# Podolsky operator and extrapotential of a bent triatomic: solution key

**Problem (20 points).** SiH₂ has the formula of the process gas silane, SiH₄, less two hydrogen atoms. Let $M$ be the mass of Si and $m$ that of each H. The vectors $\mathbf r_1,\mathbf r_2$ run from Si to the H atoms, have lengths $r_1,r_2$ and enclose the angle $\theta$, with $0<\theta<\pi$. The centre of mass is at rest, spin is left out, and the wave functions have total angular momentum $J=0$, so they depend on $q=(r_1,r_2,\theta)$ alone.

1. Find the kinetic operator in $q$. (5)
2. Rescale it to the volume element $dr_1\,dr_2\,d\theta$. (4)
3. Evaluate the extrapotential. (4)
4. Solve a model with one basis function and potential $U=\tfrac k2(r_1^2+r_2^2)$. (4)
5. Compare the model with the general statement in numbers. (3)

**Conventions.** Repeated indices are summed, $\partial_i=\partial/\partial q^i$, and a derivative acts on everything to its right unless brackets confine it. Further, $a=1/m+1/M$, $b=1/M$, $c=\cos\theta$ and $s=\sin\theta$.

## 1. Kinetic operator

The gradients with respect to the atomic positions are $\nabla_1$ and $\nabla_2$ for the H atoms and $-(\nabla_1+\nabla_2)$ for Si. Hence

$$\langle\psi|T|\psi\rangle=\frac{\hbar^2}{2}\int\! d^3r_1\,d^3r_2\left[a|\nabla_1\psi|^2+a|\nabla_2\psi|^2+2b\,\mathrm{Re}(\nabla_1\psi^*\!\cdot\!\nabla_2\psi)\right].$$

With unit vectors $\mathbf e_1,\mathbf e_2$ along the bonds,

$$\nabla_1r_1=\mathbf e_1,\quad \nabla_2r_2=\mathbf e_2,\quad \nabla_1\theta=\frac{c\,\mathbf e_1-\mathbf e_2}{r_1s},\quad \nabla_2\theta=\frac{c\,\mathbf e_2-\mathbf e_1}{r_2s}.$$

The chain rule turns the bracket into $G^{ij}\,\partial_i\psi^*\,\partial_j\psi$, with

$$G=\begin{pmatrix}a& bc&-bs/r_2\\ bc&a&-bs/r_1\\ -bs/r_2&-bs/r_1& a\left(\frac1{r_1^2}+\frac1{r_2^2}\right)-\frac{2bc}{r_1r_2}\end{pmatrix}.$$

Integration over the three Euler angles leaves the volume element $8\pi^2 w\,dr_1dr_2d\theta$, where $w=r_1^2r_2^2s$. Integration by parts, with functions that vanish near the boundary of the $q$ region, gives

$$T=-\frac{\hbar^2}{2}\,w^{-1}\partial_i\,w\,G^{ij}\partial_j .$$

The quadratic form fixes $T$ here, because $T$ commutes with rotations and maps $J=0$ functions to $J=0$ functions.

This is Podolsky's form $-\frac{\hbar^2}{2}g^{-1/2}\partial_i\,g^{1/2}G^{ij}\partial_j$. Here $g$ is the determinant of the covariant mass-weighted metric of all six relative coordinates, Euler angles included. The mass matrix is constant in Cartesian components, so $g^{1/2}$ equals $w$ times a factor free of $q$, and that factor cancels.

The inverse determinant of the $3\times3$ matrix $G$ must not replace $g$. For $b=0$, $\det G=a^3(r_1^{-2}+r_2^{-2})$, and its reciprocal is not proportional to $w^2$.

## 2. Flat volume element

Set $\varphi=w^{1/2}\psi$, so that the norm is proportional to $\int|\varphi|^2dr_1dr_2d\theta$. Write $u=\ln g$, so $\partial_iu=2\,\partial_i\ln w$. Then

$$g^{1/2}G^{ij}\partial_j(g^{-1/4}\varphi)=g^{1/4}G^{ij}\left(\partial_j\varphi-\tfrac14(\partial_ju)\varphi\right).$$

Apply $g^{-1/4}\partial_i$. The two terms with $\tfrac14G^{ij}(\partial_iu)(\partial_j\varphi)$ cancel by the symmetry of $G$, which leaves

$$\partial_i(G^{ij}\partial_j\varphi)-\tfrac14\left[\partial_i(G^{ij}\partial_ju)\right]\varphi-\tfrac1{16}G^{ij}(\partial_iu)(\partial_ju)\varphi .$$

Multiplication by $-\hbar^2/2$ gives

$$\boxed{\;\tilde T=-\frac{\hbar^2}{2}\partial_iG^{ij}\partial_j+V_{\rm ex},\quad V_{\rm ex}=\frac{\hbar^2}{8}\left[\partial_i(G^{ij}\partial_j\ln g)\right]+\frac{\hbar^2}{32}G^{ij}(\partial_i\ln g)(\partial_j\ln g)\;}$$

## 3. Extrapotential

Let $\sigma_j=\partial_j\ln w$, so $\sigma=(2/r_1,\,2/r_2,\,c/s)$, and let $\rho=r_1^{-2}+r_2^{-2}$. The components of $A^i=G^{ij}\sigma_j$ are

$$A^1=\frac{2a}{r_1}+\frac{bc}{r_2},\quad A^2=\frac{2a}{r_2}+\frac{bc}{r_1},\quad A^3=\frac{a\rho c}{s}-\frac{4bs}{r_1r_2}-\frac{2bc^2}{r_1r_2s}.$$

Therefore

$$\partial_iA^i=-2a\rho-\frac{a\rho}{s^2}+\frac{2bc^3}{r_1r_2s^2},\qquad \sigma_iA^i=4a\rho+\frac{a\rho c^2}{s^2}-\frac{2bc^3}{r_1r_2s^2}.$$

Since $\partial_j\ln g=2\sigma_j$, $V_{\rm ex}=\frac{\hbar^2}{4}\partial_iA^i+\frac{\hbar^2}{8}\sigma_iA^i$, and

$$\boxed{\;V_{\rm ex}=-\frac{\hbar^2a}{8}\left(\frac1{r_1^2}+\frac1{r_2^2}\right)\left(1+\frac1{s^2}\right)+\frac{\hbar^2b\,c^3}{4r_1r_2s^2}\;}$$

## 4. Model with one basis function

Take $\psi=e^{-S}$ with $S=\tfrac12\Gamma(r_1^2+r_2^2)+\Delta\,r_1r_2c$. With $P=a\Gamma+b\Delta$ and $Q=a\Delta+b\Gamma$, the vector $B^i=G^{ij}\partial_jS$ is

$$B^1=Pr_1+Qr_2c,\quad B^2=Pr_2+Qr_1c,\quad B^3=-Qs\left(\frac{r_1}{r_2}+\frac{r_2}{r_1}\right).$$

It follows that $w^{-1}\partial_i(wB^i)=6P$, and

$$\frac{T\psi}{\psi}=3\hbar^2P-\frac{\hbar^2}{2}\left[(\Gamma P+\Delta Q)(r_1^2+r_2^2)+2(\Gamma Q+\Delta P)r_1r_2c\right].$$

Adding $U$ gives a constant if $\Gamma P+\Delta Q=k/\hbar^2$ and $\Gamma Q+\Delta P=0$. The sum and difference of these conditions, with $\gamma_\pm=\Gamma\pm\Delta$, read $(a\pm b)\gamma_\pm^2=k/\hbar^2$. The positive roots make $\psi$ normalisable:

$$\gamma_\pm=\frac1\hbar\sqrt{\frac{k}{a\pm b}},\qquad \omega_\pm=\sqrt{k(a\pm b)},\qquad E=3\hbar^2P=\tfrac32\hbar(\omega_++\omega_-).$$

In the Cartesian vectors $(\mathbf r_1\pm\mathbf r_2)/\sqrt2$ the same Hamiltonian separates into three oscillators of frequency $\omega_+$ and three of frequency $\omega_-$. Their zero-point energy is this $E$.

## 5. Numbers and comparison

The masses are $m=$ 1.0078 amu and $M=$ 27.977 amu. The spring constant is assumed to be $k=$ 1 meV/Å². These springs of zero natural length replace the bonding forces, so the energies belong to the model and not to real SiH₂. The result is

- $\hbar\omega_+=$ 2.109 meV and $\hbar\omega_-=$ 2.037 meV;
- $E=$ 6.218 meV.

For the comparison, form $\varphi=w^{1/2}e^{-S}$ and define the local derivative term $K=-\frac{\hbar^2}{2}\varphi^{-1}\partial_i(G^{ij}\partial_j\varphi)$. The general statement requires $K+V_{\rm ex}+U=E$ at every point. At three chosen points (energies in meV):

| $r_1$ (Å) | $r_2$ (Å) | $\theta$ (°) | $K$ | $V_{\rm ex}$ | $U$ | $K+U$ | $K+V_{\rm ex}+U$ |
|---|---|---|---|---|---|---|---|
| 1.5 | 1.5 | 90 | 4.923 | -0.955 | 2.250 | 7.173 | 6.218 |
| 1.2 | 1.8 | 120 | 5.138 | -1.260 | 2.340 | 7.478 | 6.218 |
| 2.0 | 1.0 | 60 | 5.282 | -1.564 | 2.500 | 7.782 | 6.218 |

The last column equals $E$ in each row. The column $K+U$ changes from row to row, so $\varphi$ is not an eigenfunction once $V_{\rm ex}$ is dropped.

$\theta$ is varied in the plot of $K+U$, $V_{\rm ex}$ and their sum, with $r_1=r_2=$ 1.5 Å and the masses and $k$ held at the values above. Towards both ends of the plotted range $K+U$ rises and $V_{\rm ex}$ falls by the same amount, so the sum stays at $E$.

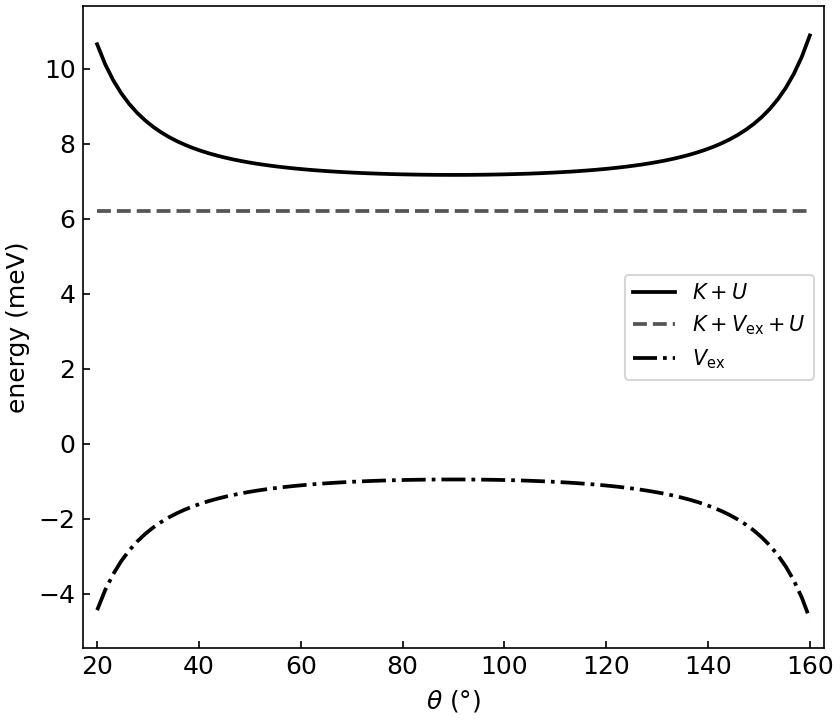

The comparison uses local values because the mean of $V_{\rm ex}$ alone diverges. Near $\theta=0$, $|\varphi|^2\propto s$ while $V_{\rm ex}\approx-\frac{\hbar^2}{8s^2}\left(a\rho-\frac{2b}{r_1r_2}\right)$. The bracket is at least $2(a-b)/(r_1r_2)=2/(m\,r_1r_2)>0$, so the integral over $\theta$ diverges logarithmically to $-\infty$. The sum $K+V_{\rm ex}+U$ is constant and has the finite mean $E$.